**Intrinsic Auger lifetime for electron–electron collisions: a guided derivation**

Two conduction electrons collide. One falls into an empty valence state, and the other carries off the released energy. This guide derives the lifetime set by that process. At each "Predict" line, cover what follows and try the step first.

**1. Premises and conventions**

- The conduction and valence bands are parabolic and isotropic, each with twofold spin degeneracy, and their extrema lie at the same wavevector. The gap is Eg, the masses are me and mh (both positive), and μ = me/mh.
- Electrons and holes follow Boltzmann statistics at lattice temperature T. Write kT for the thermal energy and γ = Eg/kT.
- The interaction is the unscreened Coulomb potential with relative permittivity ε. SI units are used, and e is the elementary charge.
- Crystal momentum is conserved without a reciprocal lattice vector. The Bloch overlaps conserve spin, and their product F1F2 is a constant, the same for direct and exchange amplitudes.
- The electron–electron process and its inverse are the sole recombination and generation channels counted.
- The result is the leading term for large γ at fixed μ.

Measure wavevectors in units of κ = √(2me kT)/ħ. The initial electrons have scaled wavevectors a and b, the empty valence state has h, and the final energetic electron has P. These are vectors; a² means the squared length. Momentum and energy conservation read

a + b = h + P
P² = γ + a² + b² + μh²

The second line divides all energies by kT. The valence electron energy is −μh² when measured from the valence edge, which puts the hole energy on the right with a plus sign.

**2. The energy threshold**

*Predict: for a given P, which a, b and h cost the least thermal energy?*

Let Q = a² + b² + μh² be the thermal energy that the three carriers must supply. Set s = a + b and u = a − b, so that h = s − P. Then

Q = u²/2 + s²/2 + μ(s − P)²

Completing the square with w = s − 2μP/(1+2μ) gives

Q = ρ + μP²/(1+2μ), where ρ = u²/2 + (1/2 + μ)w² ≥ 0

The minimum is at u = w = 0. There a = b = μP/(1+2μ) and h = −P/(1+2μ): the two electrons share one wavevector, and the valence state lies on the opposite side.

Insert Q into energy conservation and define α = (1+μ)/(1+2μ):

αP² = γ + ρ

Since ρ ≥ 0, the final electron needs a kinetic energy of at least Eg/α = Eg(1+2μ)/(1+μ).

**3. The matrix element and spin**

The direct amplitude in a crystal of volume V is

M = e²F1F2/(εε0 V κ²q²), with q = |a − h|

The exchange amplitude M′ has |b − h| in place of q. Antisymmetry of the two-electron state subtracts M′ from M whenever both connect the same spin states.

*Predict: what is the sum of the squared amplitude over all four spins?*

For real amplitudes, the direct term contributes in four spin arrangements, and so does the exchange term. Both contribute together in two, where all spins are parallel. The sum is therefore

4M² + 4M′² − 4MM′

At threshold a = b, hence M′ = M, and the sum is 4M². A common phase of F1F2 changes nothing, so M² stands for |M|² from here on.

The momentum transfer at threshold is q0 = |a − h| = αP. With αP² = γ this gives

q0² = αγ

Why may the threshold value be used throughout the integral? The statistical weight found in step 4 keeps u and w of order one, while q0 grows as √γ. Hence q/q0 and |b − h|/q0 both tend to 1 as γ grows.

Small q causes no trouble either. Momentum conservation gives q = |P − b|, and energy conservation gives P² − b² ≥ γ. Since P² − b² ≤ 2|P|q, it follows that q ≥ γ/(2|P|), and therefore (q0/q)⁴ ≤ 16(1 + ρ/γ)². Swapping a and b gives the same bound for the exchange term. The exponential weight controls this polynomial bound, so dominated convergence permits the replacement in the leading term.

**4. Counting the collisions**

Boltzmann statistics give the occupations of a and b as (n/Nc)exp(−a²) and (n/Nc)exp(−b²). The probability that h is empty is (p/Nv)exp(−μh²). The final conduction state is taken as empty. The effective densities of states are

Nc = 2(me kT/2πħ²)^(3/2) = κ³/(4π^(3/2)), Nv = Nc μ^(−3/2)

Now apply the golden rule. Summing freely over a and b counts each electron pair twice, so a factor 1/2 multiplies the spin sum 4M². Three wavevector sums give V³κ⁹/(2π)⁹ times an integral, M² contributes 1/V², and division by V gives the rate per volume:

R = (4π/ħ) (e²/εε0)² |F1F2|²/(κ⁴q0⁴) × κ⁹/[(2π)⁹kT] × J × n²p/(Nc²Nv)

J = ∫d³a d³b d³h exp(−Q) δ(P² − γ − Q)

The 1/kT comes from scaling the energy delta function.

*Predict: J has nine dimensions. Which variables make it collapse?*

Use P, u and w. The change from a and b to s and u contributes 1/8. At fixed a and b, replacing h by P contributes 1, and at fixed P so does replacing s by w. Rescaling u and w so that ρ becomes the squared radius r² in six dimensions contributes 8(1+2μ)^(−3/2). The six-dimensional volume element is π³r⁵dr = (π³/2)ρ²dρ. Thus

d³a d³b d³h → (1+2μ)^(−3/2) (π³/2) ρ² dρ d³P

The delta function is now δ(αP² − γ − ρ). Integrating it over P gives 2πα^(−3/2)(γ+ρ)^(1/2).

On the energy shell Q = P² − γ, so

exp(−Q) = exp[−μγ/(1+μ)] exp(−ρ/α)

Together,

J = π⁴[(1+2μ)α]^(−3/2) exp[−μγ/(1+μ)] ∫₀^∞ ρ²(γ+ρ)^(1/2) exp(−ρ/α) dρ

For large γ the square root tends to γ^(1/2), and the remaining integral is 2α³. The leading term is

J = 2π⁴(1+2μ)^(−3/2) α^(3/2) γ^(1/2) exp[−μγ/(1+μ)]

Dividing by q0⁴ = α²γ² gives

J/q0⁴ = 2π⁴γ^(−3/2) exp[−μγ/(1+μ)] / [(1+μ)^(1/2)(1+2μ)]

**5. From a rate to a lifetime**

The rate has the form R = Cn n²p, with Cn independent of n and p.

*Predict: how does the inverse process depend on n and p?*

In the inverse process, an energetic conduction electron lifts a valence electron across the gap. With the valence states nearly full and the target conduction states nearly empty, its rate is proportional to n. It must equal Cn n0²p0 at equilibrium, where n0p0 = ni². The generation rate is therefore Cn n ni², and the net recombination rate is

U = Cn n(np − ni²)

Let n = n0 + Δ and p = p0 + Δ. To first order in Δ,

U = Cn n0(n0 + p0)Δ

The lifetime is τ = Δ/U, so

τ = 1/[Cn n0(n0 + p0)]

In intrinsic material n0 = p0 = ni. Calling that lifetime τ_Ai,

τ_Ai = 1/(2Cn ni²), or Cn = 1/(2ni²τ_Ai)

Eliminating Cn from the general lifetime gives

**τ = 2τ_Ai ni²/[n0(n0 + p0)]**

**6. Assembling the intrinsic lifetime**

*Predict: the exponent in J contains μ/(1+μ). Where does the rest of the exponent come from?*

It comes from the intrinsic density, ni² = NcNv exp(−γ). With n = p = ni,

n²p/(Nc²Nv) = (ni/Nc) exp(−γ)

Since 1 + μ/(1+μ) = (1+2μ)/(1+μ), the total exponent is minus the threshold energy over kT.

Insert J/q0⁴, Nc = κ³/(4π^(3/2)) and κ²/kT = 2me/ħ² into R. The numerical factors combine as

4π × 2π⁴ × 4π^(3/2) × 2/(2π)⁹ = 1/(8π^(5/2))

Let R_i be the value of R in intrinsic material at equilibrium. Then

R_i/ni = e⁴me|F1F2|² γ^(−3/2) exp[−(1+2μ)γ/(1+μ)] / [8π^(5/2)ε²ε0²ħ³(1+μ)^(1/2)(1+2μ)]

Because Cn = R_i/ni³, the intrinsic lifetime is τ_Ai = ni/(2R_i). Hence

**τ_Ai = [4π^(5/2)ε0²ħ³ε²/(e⁴me|F1F2|²)] (1+μ)^(1/2)(1+2μ) (Eg/kT)^(3/2) exp{(1+2μ)Eg/[(1+μ)kT]}**

This is the Beattie–Landsberg dependence, with the prefactor fixed by the spin counting and integration above.

*Predict: does the lifetime of a doped crystal carry the same exponential?*

At fixed n0 much larger than p0, τ is proportional to τ_Ai ni². The factor exp(−γ) in ni² cancels most of the exponential when μ is small, leaving exp[μγ/(1+μ)].

**7. Numerical illustration**

Take a model of n-type Hg₁₋ₓCdₓTe with x = 0.22 at T = 77 K. Its parameters are assumed, so the results belong to the model:

- gap Eg = 0.12 eV
- electron mass 0.01 and hole mass 0.5, in units of the free-electron mass
- relative permittivity ε = 18
- overlap |F1F2| = 0.2
- equilibrium electron density n0 = 2 × 10¹⁴ cm⁻³

*Predict: which will be longer, τ_Ai or the lifetime of the doped model?*

**Ratios.** The mass ratio is μ = 0.0200, and γ = 18.1. The threshold energy is 0.1224 eV, giving an exponent of 18.4 in τ_Ai.

**Densities.** The effective density Nc is 3.26 × 10¹⁵ cm⁻³, so n0 is less than one tenth of Nc, in keeping with the Boltzmann premise. The intrinsic density is ni = 7.26 × 10¹² cm⁻³, and p0 = ni²/n0 = 2.63 × 10¹¹ cm⁻³.

**Intrinsic lifetime.** The formula of step 6 gives

τ_Ai = 0.0715 s

**Auger coefficient.** From Cn = 1/(2ni²τ_Ai),

Cn = 1.33 × 10⁻²⁵ cm⁶/s

**Low-injection lifetime.** With the assumed n0,

τ = 2τ_Ai ni²/[n0(n0 + p0)] = **1.88 × 10⁻⁴ s**

The doped model has the shorter lifetime: its larger electron density supplies more partners for the collision.

The Auger lifetime is plotted against temperature for intrinsic material and for the doped model, with n0 fixed at 2 × 10¹⁴ cm⁻³, the gap at 0.12 eV, and the masses, permittivity and overlap as listed above. On warming, τ_Ai falls by orders of magnitude, while τ rises only slowly. This is the cancellation found in step 6: at fixed n0, the growth of ni² offsets most of the exponential in τ_Ai.

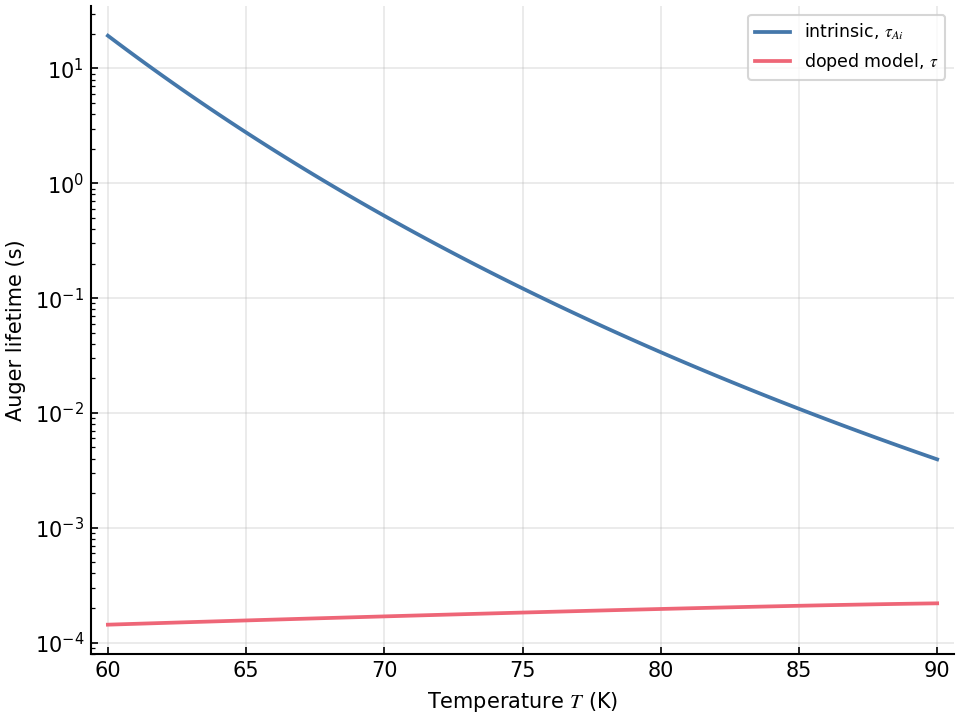

